# Confluent Natanzon potentials: the shape-invariance trap

**Result.** Let $h(x)>0$ obey $h'=2h/\sqrt R$ with $R=s_2h^2+s_1h+c_0>0$. The potential

$$V=\frac{g_2h^2+g_1h+\eta}{R}-\tfrac12\{h,x\}$$

is solved by Whittaker functions, and its bound levels obey

$$\frac{s_1E-g_1}{2\sqrt{g_2-s_2E}}-\sqrt{\eta+1-c_0E}=2n+1,\qquad n=0,1,2,\dots$$

This page first computes an excited level **wrongly**, by assuming that every member of the class is shape invariant. It then locates the fault, derives the condition above, and gives the size of the error for a model donor.

**Conventions.** A prime on $h$ or $u$ means $d/dx$. $V$ and $E$ are energies multiplied by $2m/\hbar^2$, so the equation is $-u''+Vu=Eu$ and both have the dimension of an inverse length squared. The Schwarzian derivative is $\{h,x\}=h'''/h'-\tfrac32(h''/h')^2$. For a bound state that decays towards $V=0$ we write $E=-k^2$ with $k>0$.

## The model donor

Take $R=4h(h+b)$, that is $s_2=4$, $s_1=4b$, $c_0=0$, with a core length $b>0$. Then

$$h'=\sqrt{\frac{h}{h+b}},\qquad x=\sqrt{h(h+b)}+b\,\operatorname{asinh}\sqrt{h/b}.$$

Near the origin $h\approx x^2/(4b)$; far out $h/x\to1$. The coordinate $x$ is the distance from the donor, and $u$ is $x$ times the wave function of an s state, so $u(0)=0$.

Differentiating $h'$ gives

$$-\tfrac12\{h,x\}=\frac{b}{2(h+b)^3}+\frac{3b^2}{16h(h+b)^3}.$$

Near the origin, $\eta/R-\tfrac12\{h,x\}\approx(\eta+\tfrac34)/x^2$. An s state has no centrifugal term, hence $\eta=-\tfrac34$. With $g_2=0$ and $g_1=-8/a$ the potential becomes

$$V=-\frac{2}{a(h+b)}+\frac{2b-3h}{16(h+b)^3}.$$

Its leading tail is $-2/(ax)$, the Coulomb attraction of a single charge, if $a=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$. Expanding at the origin,

$$V\approx V(0)+\left(\frac{1}{2ab^3}-\frac{9}{64b^4}\right)x^2,$$

which is an oscillator well if $b>9a/32$.

For the numbers we use the static dielectric constant of silicon, 11.7 (300 K, Ioffe Institute compilation), an assumed isotropic mass of 0.3 $m_e$ and an assumed core length $b=$ 0.7 nm. These give $a=$ 2.06 nm and an energy unit $\hbar^2/(2ma^2)=$ 29.8 meV. Here $b/a=$ 0.339, so the core is an oscillator well. The levels below belong to this model.

## Wrong attempt: do not use

> **This derivation is wrong. Its excited levels are false.**

**W1. Find the nodeless state.** Let $\lambda=\sqrt{\eta+1}$ and keep $\eta$ free for a moment:

$$V_\lambda=V+\frac{\lambda^2-\frac14}{4h(h+b)}.$$

Insertion shows that

$$u=(h+b)^{1/4}\,h^{\lambda/2+1/4}\,e^{-kh}\quad\text{solves}\quad -u''+V_\lambda u=-k^2u$$

provided

$$\frac{2}{ak}-bk=\lambda+1.$$

The donor has $\lambda=\tfrac12$, which fixes its ground state $u_0$ and $k_0$.

**W2. Remove the ground state.** By the Darboux theorem the partner potential

$$V^{(1)}=V-2(\ln u_0)''$$

has the levels $E_1,E_2,\dots$ of $V$ without $E_0$. Since $u_0\propto x$ at the origin, $V^{(1)}\approx2/x^2$ there.

**W3. Use shape invariance.** "The class is shape invariant, so $V^{(1)}$ is again some $V_\lambda$. The term $2/x^2$ requires $\lambda^2-\tfrac14=2$, so $\lambda=\tfrac32$. The Coulomb charge in the tail is unchanged, so $a$ and $b$ stay."

**W4. Read off the levels.** "The ground level of $V_{3/2}$ is $E_1$. Each further step raises $\lambda$ by 1, so

$$\frac{2}{ak}-bk=n+\tfrac32\,.\text{"}$$

**W5. Insert the numbers.** "The first excited level lies at −15.8 meV." **This is the wrong answer.**

## The symptom

Diagonalise the same potential without any partner argument. The substitution $h=b\sinh^2t$ gives $dx=w\,dt$ with $w=2b\cosh^2t$, and the equation becomes

$$-\frac{d}{dt}\left(\frac1w\frac{du}{dt}\right)+wVu=wEu.$$

Replace the derivatives by central differences on 180 equally spaced interior points of $0<t<$ 3, with $u=0$ at both ends. The two lowest eigenvalues are:

| State | Wrong attempt (meV) | Diagonalisation (meV) |
|---|---:|---:|
| ground | −34.3 | −34.3 |
| first excited | −15.8 | −8.79 |

The ground level agrees within one percent; the excited level does not. The ground level was found in W1 by insertion, before any partner was used. The fault must therefore lie between W2 and W4.

## The faulty line

**The faulty line is W3.** It matches the partner at the two ends and assumes the form in between. The partner can be computed instead. From $\ln u_0=\tfrac14\ln(h+b)+\tfrac12\ln h-k_0h$ one obtains

$$V^{(1)}-V=\frac{1}{2h(h+b)}+\frac{4h+b}{4(h+b)^3}+\frac{k_0b}{(h+b)^2}.$$

The first term is what W3 adds to $V$. The other two are missing from it.

**Could other parameters repair W3?** Hold $R$ fixed. If two potentials of the class differ in $g_2,g_1,\eta$, and possibly by an additive constant, then $R$ times their difference is a polynomial in $h$ of degree at most 2. For the true partner,

$$R\,(V^{(1)}-V)=2+\frac{h(4h+b)}{(h+b)^2}+\frac{4k_0bh}{h+b}.$$

At $h=-b$ this has a double pole with coefficient $3b^2$. It is no polynomial when $b>0$, so no choice of $g_2,g_1,\eta$ and a constant reproduces the partner.

**Which way does the error go?** Both missing terms are positive, so $V^{(1)}>V_{3/2}$ everywhere. Take the normalised ground state of $V^{(1)}$, whose energy is $E_1$, as a trial function for $V_{3/2}$. Its expectation value is below $E_1$, and by the variational principle the ground level of $V_{3/2}$ is lower still or equal. The wrong attempt therefore puts the first excited level too deep.

The true partner $V^{(1)}$ has a much shallower well than the $V_{3/2}$ assumed in W3. Both are plotted against $h$, as energies, for the donor with $b=$ 0.7 nm and $a=$ 2.06 nm. The horizontal lines mark the first excited level from the diagonalisation, −8.79 meV, and from the wrong attempt, −15.8 meV, which lies only just above the bottom of the true well.

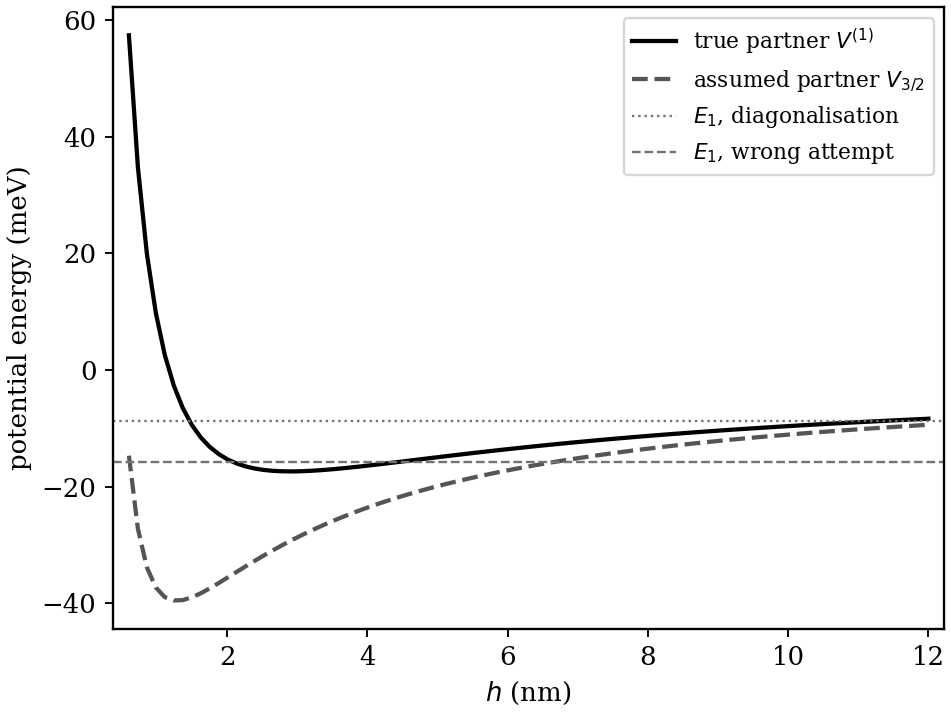

**Where does the assumption hold?** Let $R$ have a single term, $R=s\,h^m$ with $m=0,1,2$. These cases are Morse, radial oscillator and Coulomb, since $h$ is then respectively exponential, quadratic and linear in $x$ (up to a shift of origin). The nodeless state is

$$u_0=(h')^{-1/2}h^{\mu+1/2}e^{-\omega h/2},$$

where $\omega=\sqrt{g_2-s_2E_0}$ and $2\mu=\sqrt{\eta+1-c_0E_0}$. Differentiation gives

$$R\,(V^{(1)}-V)=m(m+4\mu)+2(2-m)\,\omega h.$$

This is a polynomial of degree at most 1, so the partner stays in the family:

| Single term in $R$ | Potential | Change of $\sqrt{\eta+1}$ | Change of $g_1$ |
|---|---|---:|---:|
| constant, $m=0$ | Morse | 0 | $4\omega$ |
| $h$, $m=1$ | radial oscillator | 1 | $2\omega$ |
| $h^2$, $m=2$ | Coulomb | 2 | 0 |

W3 took the change of $\sqrt{\eta+1}$ from the oscillator row and the change of $g_1$ from the Coulomb row. With two terms in $R$, neither row applies.

## The mended derivation

Solve for all levels at once, without a partner.

**Step 1: change the variable.** Put $u=(h')^{-1/2}F(h)$. The first derivative of $F$ cancels, and

$$h'^2\,\frac{d^2F}{dh^2}+\left[E-V-\tfrac12\{h,x\}\right]F=0.$$

The Schwarzian in $V$ cancels the one in the bracket. Division by $h'^2=4h^2/R$ leaves

$$\frac{d^2F}{dh^2}+\frac{(s_2E-g_2)h^2+(s_1E-g_1)h+c_0E-\eta}{4h^2}\,F=0.$$

**Step 2: recognise Whittaker's equation.** With $z=\omega h$ this is

$$\frac{d^2F}{dz^2}+\left[-\frac14+\frac{\kappa}{z}+\frac{\frac14-\mu^2}{z^2}\right]F=0,$$

where

$$\omega=\sqrt{g_2-s_2E},\qquad 4\kappa\omega=s_1E-g_1,\qquad 2\mu=\sqrt{\eta+1-c_0E}.$$

We take $\omega>0$ and $\mu>0$.

**Step 3: impose the boundary conditions.** The solution with the larger power at $h=0$ is

$$F=z^{\mu+1/2}e^{-z/2}M(\mu-\kappa+\tfrac12,\,1+2\mu,\,z),$$

with $M$ the confluent hypergeometric function. For the donor, $\mu=\tfrac14$; the other solution makes $u$ tend to a nonzero constant at the origin and is excluded by $u(0)=0$. For other members of the class, selecting the larger power is part of the boundary condition.

Unless the series for $M$ terminates, $M$ grows as $e^z$ times a power of $z$, and $F$ diverges. Termination requires $\kappa-\mu-\tfrac12=n$. Multiplying by 2 and inserting $\kappa$ and $\mu$ gives the level condition at the top of the page.

**Step 4: specialise to the donor.** Here $\omega=2k$ and $\sqrt{\eta+1}=\tfrac12$, so

$$\boxed{\frac{2}{ak_n}-bk_n=2n+\tfrac32}$$

The positive root is

$$k_n=\frac{4}{a\left[p+\sqrt{p^2+8b/a}\right]},\qquad p=2n+\tfrac32,$$

and the energy is $-\hbar^2k_n^2/(2m)$. The states are

$$u_n\propto(h+b)^{1/4}h^{1/2}e^{-k_nh}L_n^{(1/2)}(2k_nh),$$

with $L_n^{(1/2)}$ the associated Laguerre polynomial.

**Back to the wrong level.** W4 has $n$ where the true condition has $2n$. At its first excited level, $\kappa-\mu-\tfrac12=\tfrac12$. The series does not terminate: $M(-\tfrac12,\tfrac32,z)\to-\tfrac14e^zz^{-2}$ for large $z$. The solution that vanishes at the origin therefore grows outwards, and there is no bound state at that energy.

## Size of the error in the donor model

| $n$ | Wrong attempt (meV) | Mended result (meV) |
|---:|---:|---:|
| 0 | −34.3 | −34.3 |
| 1 | −15.8 | −8.79 |
| 2 | −8.79 | −3.78 |

The wrong first excited level is too deep by 7.02 meV. Its binding energy is 1.80 times the correct one. The excitation energy from the ground state comes out as 18.5 meV instead of 25.5 meV.

The second column also shows why the wrong list can mislead. Its entries with even $n$ are true levels, because replacing $n$ by $2n$ in W4 gives the mended condition. Except for $n=0$ they carry the wrong label, and a false level stands between each neighbouring pair.

The shift of the ground state from the pure Coulomb level survives the correction. A pure Coulomb potential with the same $a$ has $k=1/a$ in its ground state. The mended condition gives $k_0>1/a$ if $b<a/2$, which holds here. The ground level lies 4.51 meV below the pure Coulomb level.

Other assumed core lengths give these first excited levels:

| $b$ (nm) | Wrong (meV) | Mended (meV) | Too deep by (meV) |
|---:|---:|---:|---:|
| 0.6 | −16.2 | −8.91 | 7.28 |
| 1.0 | −14.8 | −8.45 | 6.33 |

In the limit $b/a\to0$ the two values of $ak$ tend to $4/5$ and $4/7$, so the wrong binding energy tends to $49/25$ times the correct one.

## Test before using a shape-invariance ladder

1. Find the nodeless state $u_0$ and compute $V^{(1)}-V=-2(\ln u_0)''$.
2. Multiply by $R$ and express the result in $h$.
3. If it is not a polynomial of degree at most 2, the partner has left the family with that $R$. Use the level condition for each $n$ instead.